EDGE ADVANCE BY ROW NUCLEATION AND KINK MOTION

Conventions and premises

A straight crystal edge of length L lies along x, from −L/2 to L/2. It advances along y by adding rows of height h.

• Nuclei of new rows appear at random, independently in place and time, at rate J per edge length. They appear on any exposed part of the edge. Their initial width is set to zero.
• Each nucleus opens two kinks. The right kink runs toward +x, the left kink toward −x, each at speed g. Kinks do not reverse.
• A kink that reaches an end of the edge vanishes there. No kink enters from an end.
• r(x,t) and l(x,t) are the mean numbers of right and left kinks per edge length. Means are taken over many repetitions.
• v is the mean speed of the edge along y.

Units: J in 1/(length · time), g in length/time. Hence √(g/J) is a length and √(Jg) a rate.

PROBLEM 1. From kinks to edge speed

Express v at a point x through r and l. Show what happens when a right kink meets a left kink.

Solution

In a time dt, the right kinks that pass x come from a stretch g dt on its left. Their mean number is r g dt. Left kinks add l g dt. Each passage raises the edge at x by h, so

v = h g (r + l).

A right kink has the newer, higher row on its left. A left kink has it on its right. When the two approach with no kink between them, the gap is one row lower than both sides. Closing the gap joins two pieces of the same row, and both kinks vanish.

PROBLEM 2. The long edge

Take an edge so long that its ends play no part, with r and l independent of x. Find the steady speed.

Closure used here and in Problems 3 and 5: the positions of right and left kinks are uncorrelated where they meet.

Solution

Seen from a right kink, left kinks approach at speed 2g. With density l they arrive at rate 2gl. Per edge length, meetings therefore occur at rate 2g r l. Each meeting removes one kink of each kind, and each nucleus supplies one of each kind:

dr/dt = J − 2g r l,  dl/dt = J − 2g r l.

Mirror symmetry gives r = l. In the steady state 2g r² = J, so

r = l = √(J/(2g)).

Problem 1 then gives v = 2hg √(J/(2g)), that is

v = h √(2Jg).

Doubling J alone, or g alone, raises this speed by √2. Faster kinks sweep the edge sooner, but they also meet sooner, which lowers their density.

PROBLEM 3. Start from a bare edge

The long edge has no kinks at t = 0. Find v(t) and the distance by which the edge lags behind steady advance.

Solution

With r = l the balance is dr/dt = J − 2g r². Put κ = √(2Jg). The solution with r(0) = 0 is

r(t) = √(J/(2g)) tanh(κt).

Check: the left side is √(J/(2g)) κ / cosh²(κt) = J / cosh²(κt). The right side is J − J tanh²(κt), which is the same.

Hence v(t) = hκ tanh(κt). Integration gives the advance

y(t) = h ln cosh(κt).

For κt ≫ 1, ln cosh(κt) → κt − ln 2. The edge lags behind the steady line hκt by h ln 2, less than one row. The relaxation time 1/κ is the time in which steady advance adds one row.

PROBLEM 4. The short edge, by counting

Now the ends matter. Without the closure of Problem 2, bound the steady speed from both sides and find its limit for L ≪ √(g/J).

Solution

Let A be the mean number of meetings per time on the whole edge. Nuclei supply 2JL kinks per time. Meetings remove 2A. The rest leave at the ends.

At the right end there are no left kinks, so kinks leave there at rate g r = v/h. By symmetry the left end loses the same number. The balance 2JL = 2A + 2v/h gives

v = h (JL − A).

Since A ≥ 0, v ≤ hJL.

For a lower bound, take two nuclei at x₁ < x₂, formed at t₁ and t₂. The right kink of the first and the left kink of the second have paths that cross at

t = (t₁ + t₂)/2 + (x₂ − x₁)/(2g).

This must not precede either nucleation, which requires |t₁ − t₂| ≤ (x₂ − x₁)/g. Each meeting belongs to one such pair, and each pair gives at most one meeting. Count each pair at its earlier nucleus. The later one must then fall within a time |x₁ − x₂|/g:

A ≤ (J²/g) ∫∫ |x₁ − x₂| dx₁ dx₂ = J²L³/(3g),

with both integrals over the edge. Therefore

hJL [1 − JL²/(3g)] ≤ v ≤ hJL.

For L ≪ √(g/J) the two bounds close on

v = hJL.

Each nucleus then completes its row before another interferes. The kink speed drops out.

PROBLEM 5. An edge of any length

Restore the closure of Problem 2, now at each x. Find the steady speed for any L, and the mean shape of the edge.

Solution

Kinks drift, so the steady balances are

g dr/dx = J − 2g r l,  −g dl/dx = J − 2g r l,

with r(−L/2) = 0 and l(L/2) = 0.

Step 1. Subtracting gives d(r + l)/dx = 0. The sum s = r + l is constant, so every point advances at the same v = hgs.

Step 2. Let d = r − l. Adding the balances and using 4rl = s² − d² gives

dd/dx = q² + d²,  q² = 2J/g − s².

The ends require d(−L/2) = −s and d(L/2) = s. So d must rise through zero, which needs q² > 0: for q² < 0 the slope at d = 0 is negative, and for q² = 0 a solution that touches d = 0 stays there.

Step 3. The solution with these opposite end values is d = q tan(qx). Put θ = qL/2, with 0 < θ < π/2. The end condition is s = q tan θ.

Step 4. Then s² + q² = q²/cos²θ = 2J/g. Hence

q = √(2J/g) cos θ,  s = √(2J/g) sin θ.

Step 5. Inserting q in θ = qL/2 gives the pair

θ / cos θ = L √(J/(2g)),
v = h √(2Jg) sin θ.

The left side of the first line rises from 0 to infinity between θ = 0 and π/2. Each L thus has one θ, and v rises with L.

Shape: a right kink is a step down toward +x, a left kink a step up. The mean slope is −hd, so relative to the middle

y(x) − y(0) = h ln cos(qx).

The middle leads the ends by h ln(1/cos θ).

PROBLEM 6. Both limits from one formula

Write u = L √(J/(2g)). Expand v for small and large u, and compare the small-u result with Problem 4.

Solution

Small u: θ/cos θ = θ + θ³/2 + …, so θ = u − u³/2 + …. Then sin θ = u − 2u³/3 + …. Since h √(2Jg) u = hJL and 2u²/3 = JL²/(3g),

v = hJL [1 − JL²/(3g) + …].

This first correction equals the one in the lower bound of Problem 4, which was counted without the closure.

Large u: θ approaches π/2 and cos θ = θ/u → π/(2u). With 1 − sin θ → cos²θ/2,

v = h √(2Jg) [1 − π²g/(4JL²) + …].

The result in its two limits:

L ≫ √(g/J): v = h √(2Jg)
L ≪ √(g/J): v = hJL

The long-edge line rests on the closure. The short-edge line does not.

PROBLEM 7. A growing triangle

An equilateral triangle is bounded by three such edges with equal J, g and h. Find how long its side takes to grow from L₁ to L₂. Use the steady v at the current L, and treat L as a smooth mean quantity.

Solution

From any inner point, the distances to the three sides add up to the height of the triangle, √3 L/2. Each distance grows at v, so √3/2 · dL/dt = 3v and

dL/dt = 2√3 v(L).

On a short edge v = hJL, and the side grows exponentially at rate 2√3 hJ. On a long edge it grows linearly at 2√3 h √(2Jg).

For the whole range use θ as the variable. From L = √(2g/J) θ/cos θ,

dL = √(2g/J) (cos θ + θ sin θ)/cos²θ dθ.

Divide by 2√3 v. The prefactor is √(2g/J) / [2√3 h √(2Jg)] = 1/(2√3 hJ), and

dt = 1/(2√3 hJ) · [1/(sin θ cos θ) + θ/cos²θ] dθ.

The bracket is the derivative of F(θ) = θ tan θ + ln sin θ. Therefore

t = [F(θ₂) − F(θ₁)] / (2√3 hJ),

where θ₁ and θ₂ belong to L₁ and L₂.

Consistency: while a kink crosses the edge in time L/g, the side grows by the fraction 2√3 v/g. The use of the steady v requires this fraction to be small.

PROBLEM 8. Submicrometre WSe₂ triangle edges in metal-organic growth

A single-layer WSe₂ triangle grows with its edges along a lattice vector. Its side goes from 30 nm to 900 nm. The precursor supply is held steady and enters through constant J and g. Model values, assumed: J = 0.002 nm⁻¹ s⁻¹ and g = 200 nm/s. The in-plane lattice constant of the layer is taken as that of bulk 2H WSe₂ at 300 K, a = 3.282 Å (compiled value, arXiv:1605.07067).

(a) Find h, the crossover length and the long-edge speed.
(b) Find v at four side lengths.
(c) Find the growth time, and compare it with the times from each limiting law used throughout.
(d) Find how v responds to doubling J or g.

Solution

(a) Rows parallel to a lattice vector of the triangular lattice are spaced by

h = (√3/2) a = 2.84 Å.

The crossover length is √(g/J) = 316 nm, which lies inside the range of side lengths. The long-edge speed is h √(2Jg) = 0.254 nm/s.

(b) Solve θ/cos θ = L √(J/(2g)) for each L, then use v = h √(2Jg) sin θ. The mean number of kinks on the edge is sL = L √(2J/g) sin θ.

L (nm) | θ | v (nm/s) | v/(hJL) | v/(h√(2Jg)) | kinks on edge
30 | 0.0669 | 0.0170 | 0.997 | 0.0669 | 0.00897
100 | 0.218 | 0.0551 | 0.969 | 0.217 | 0.0969
300 | 0.566 | 0.136 | 0.800 | 0.536 | 0.720
900 | 1.03 | 0.218 | 0.427 | 0.858 | 3.46

The shortest edge follows v = hJL to within one percent. The longest has not yet reached the long-edge speed.

Solving θ/cos θ = L √(J/(2g)) for each L, as in the table, gives the steady speed v plotted here against L, together with its two limiting laws, for fixed h, J = 0.002 nm⁻¹ s⁻¹ and g = 200 nm/s. The limiting lines cross at L = √(2g/J) = 447 nm, where v is only 0.674 of the value they share. Away from the crossing, v approaches the short-edge law on one side and the long-edge speed on the other, always from below.

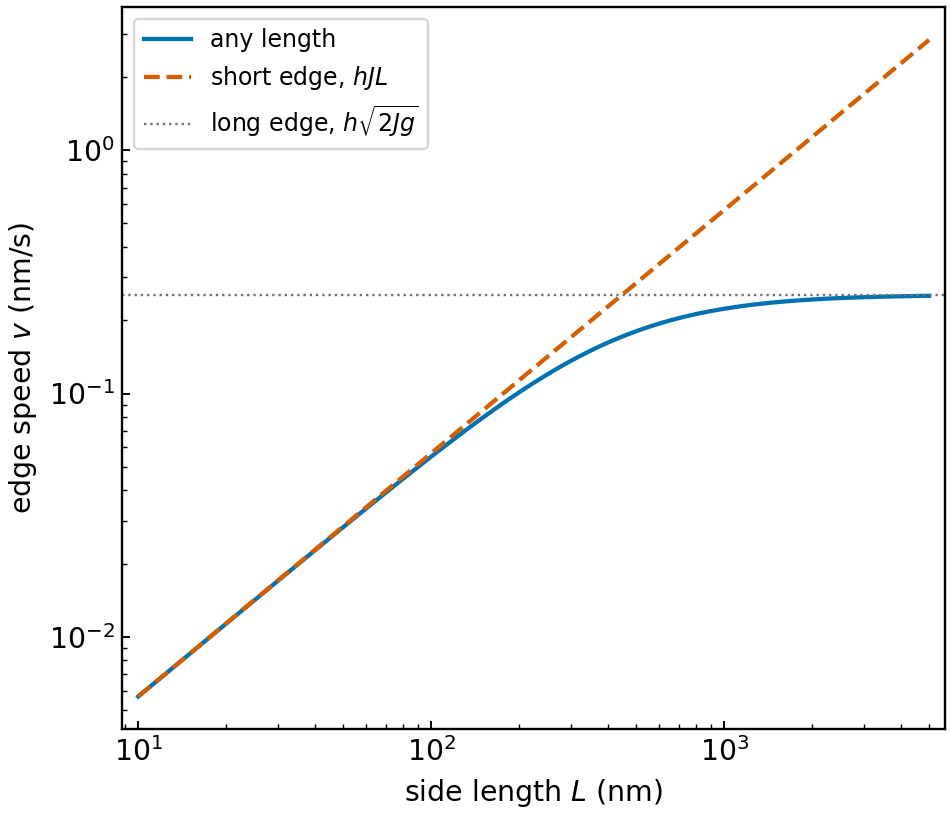

Two checks at L = 900 nm, where v is largest. The middle of the edge leads its ends by 0.668 h, less than one row, so the mean edge is straight to within a row. The fraction 2√3 v/g is 0.0038, below one percent, as Problem 7 requires.

(c) The formula of Problem 7 gives

t = 2170 s.

The long-edge law throughout gives (L₂ − L₁)/(2√3 h √(2Jg)) = 988 s. The short-edge law throughout gives ln(L₂/L₁)/(2√3 hJ) = 1730 s. Both are too short, because v lies below both limiting speeds: sin θ < 1 and sin θ < θ/cos θ.

(d) Doubling J or g changes L √(J/(2g)) and the prefactor √(2Jg). Solving again for θ gives the factors by which v rises:

L (nm) | J doubled | g doubled
30 | 1.994 | 1.001
900 | 1.506 | 1.283

At the smaller side, advance is set by row nucleation, and faster kinks raise v by less than one percent. At the larger side both rates matter, and J still has the stronger effect. These speeds, times and factors belong to the model with the assumed J and g.